Question: Why is the H atom flux from a hot filament neither first order nor half order in pressure?

I have the flux J of H atoms leaving a rhenium wire held at fixed temperature in H₂ at pressure p. The readings are made up for an exercise and rounded to three figures. Each has an independent relative standard error σ = 2 %, and the pressures are taken as error-free.

p = 5 mbar: J = 2.25 × 10²⁰ cm⁻² s⁻¹
p = 10 mbar: J = 3.98 × 10²⁰ cm⁻² s⁻¹
p = 20 mbar: J = 6.29 × 10²⁰ cm⁻² s⁻¹
p = 40 mbar: J = 9.92 × 10²⁰ cm⁻² s⁻¹
p = 80 mbar: J = 1.56 × 10²¹ cm⁻² s⁻¹

The log-log slope is 0.82 between the first two points and 0.65 between the last two. Why does it drift? Which rate constants can I infer, and how well?

Answer

The slope drifts because an adsorbed atom can leave either alone or with a partner, and the second route gains as the coverage rises. Your readings fix two combinations of the three rate constants involved. Since the readings are made up, the results describe a model wire and are not properties of rhenium.

The model

Take a uniform surface in a steady state, with H coverage θ ≪ 1 so that site blocking is dropped. Let p be the H₂ pressure at the surface, let the rate constants be independent of p and θ, and assume that emitted atoms do not return.

Per unit area and time, k_a p molecules adsorb dissociatively, k_r θ² molecules desorb by recombination, and k_d θ atoms desorb singly. Counting atoms,

2k_a p = 2k_r θ² + k_d θ.

The positive root gives the flux J = k_d θ:

J = k_d [−k_d + √(k_d² + 16 k_r k_a p)] / (4k_r).

Define A = 2k_a and p_c = k_d²/(4k_a k_r). Then

J = A p_c (w − 1)/2 = 2Ap/(1 + w), with w = √(1 + 4p/p_c).   (1)

For p ≪ p_c, single atoms carry off the adsorbed supply and J → Ap. For p ≫ p_c, recombination balances adsorption and J → B√p, with B = A√p_c = k_d √(k_a/k_r). The two asymptotes cross at p_c.

Since dw/d ln p = (w² − 1)/(2w), the local order is

n = d ln J/d ln p = 1/2 + 1/(2w),   (2)

which falls from 1 to 1/2 as the pressure rises.

What can be inferred

Replacing k_d by λk_d and k_r by λ²k_r leaves A and p_c unchanged, and with them every predicted flux. You can therefore find k_a = A/2 and k_d²/k_r = 2Ap_c, but not k_d and k_r separately. The coverage θ = J/k_d stays undetermined too, so θ ≪ 1 remains a premise.

The fit

Equal relative errors call for unweighted least squares in ln J. Write ⟨…⟩ for the mean over the N = 5 points. For a trial p_c, equation (1) turns each reading into an estimate of ln A:

uᵢ = ln[Jᵢ(1 + wᵢ)/(2pᵢ)].

The best ln A is ⟨u⟩, which leaves χ² = Σ(uᵢ − ⟨u⟩)²/σ² to be minimised over p_c. Because ∂uᵢ/∂ ln p_c = nᵢ − 1, the minimum satisfies

Σ(nᵢ − ⟨n⟩)uᵢ = 0.

Solving this numerically gives

p_c = 12.5 mbar,
A = 5.92 × 10¹⁹ cm⁻² s⁻¹ mbar⁻¹,
B = 2.10 × 10²⁰ cm⁻² s⁻¹ mbar^(−1/2),
k_d²/k_r = 1.49 × 10²¹ cm⁻² s⁻¹,

with χ² = 2.9 for 3 degrees of freedom. The fitted orders at your five pressures are 0.810, 0.744, 0.684, 0.635 and 0.597. Over that range, the fraction of adsorbed atoms that leave singly, J/(Ap) = 2/(1 + w), falls from 0.77 to 0.33.

Your readings are compared on logarithmic axes with equation (1) and its asymptotes Ap and B√p, all drawn with the fitted A and p_c. The full curve passes close to all five points and stays below both asymptotes, which cross at p_c = 12.5 mbar. The readings lie in the bend on either side of that crossing, so neither limiting order describes them.

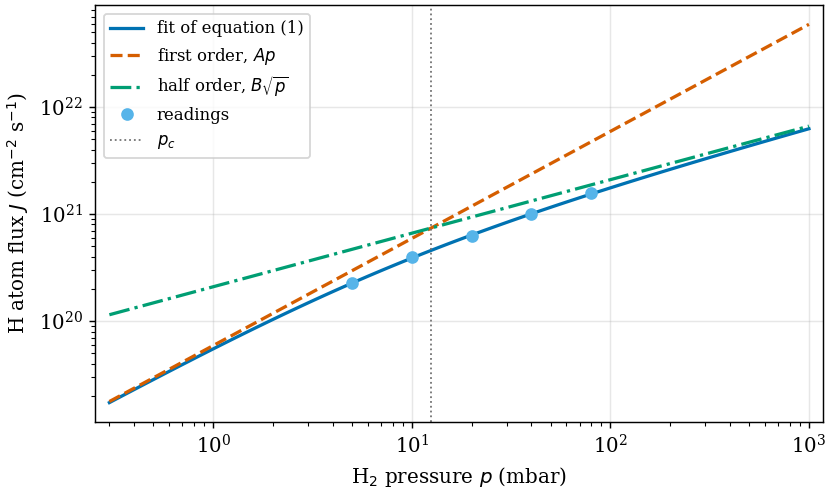

For a Maxwellian gas of molecular mass M at temperature T, the impingement flux is p/√(2πMk_BT), so the sticking probability is s = (A/2)√(2πMk_BT). With M = 2.016 amu and an assumed T = 1000 K next to the wire, s = 0.050.

How the errors carry through

Equation (1) has the form Ap_c times a function of p/p_c, so at fixed pressure

δ ln J = δ ln A + (1 − n) δ ln p_c.

Let εᵢ be the error in ln Jᵢ. To first order in the errors, the fit is a straight-line regression of εᵢ on nᵢ. With S = Σ(nᵢ − ⟨n⟩)²,

δ ln p_c = −Σ(nᵢ − ⟨n⟩)εᵢ / S,
δ ln A = ⟨ε⟩ − (1 − ⟨n⟩) δ ln p_c.

The εᵢ are independent, so the relative standard error of p_c is

σ(ln p_c) = σ/√S.   (3)

The other results are proportional to Q = A p_c^(1−m), with m = 1 for A, m = 1/2 for B and m = 0 for k_d²/k_r. For these,

δ ln Q = ⟨ε⟩ + (⟨n⟩ − m) δ ln p_c.

The two terms are uncorrelated because the deviations nᵢ − ⟨n⟩ sum to zero. Hence

σ(ln Q) = σ √[1/N + (⟨n⟩ − m)²/S].   (4)

Your data have ⟨n⟩ = 0.694 and S = 0.0291, giving relative standard errors of

12 % for p_c,
3.7 % for A and k_a, and for s at the assumed T,
2.4 % for B,
8.2 % for k_d²/k_r.

B is the best determined of these, since ⟨n⟩ lies closer to 1/2 than to 1 or 0.

Calibration errors behave differently. A common factor on all fluxes multiplies A by that factor and leaves p_c alone. A common factor on all pressures multiplies p_c by it and divides A by it. Neither changes χ², so the quality of the fit cannot reveal them.

By (3), the precision of the crossover pressure is set by the spread of the orders you sample. One more reading with the same σ at 0.5 mbar, where (2) predicts n = 0.96, would reduce the error of p_c from 12 % to 6.7 %.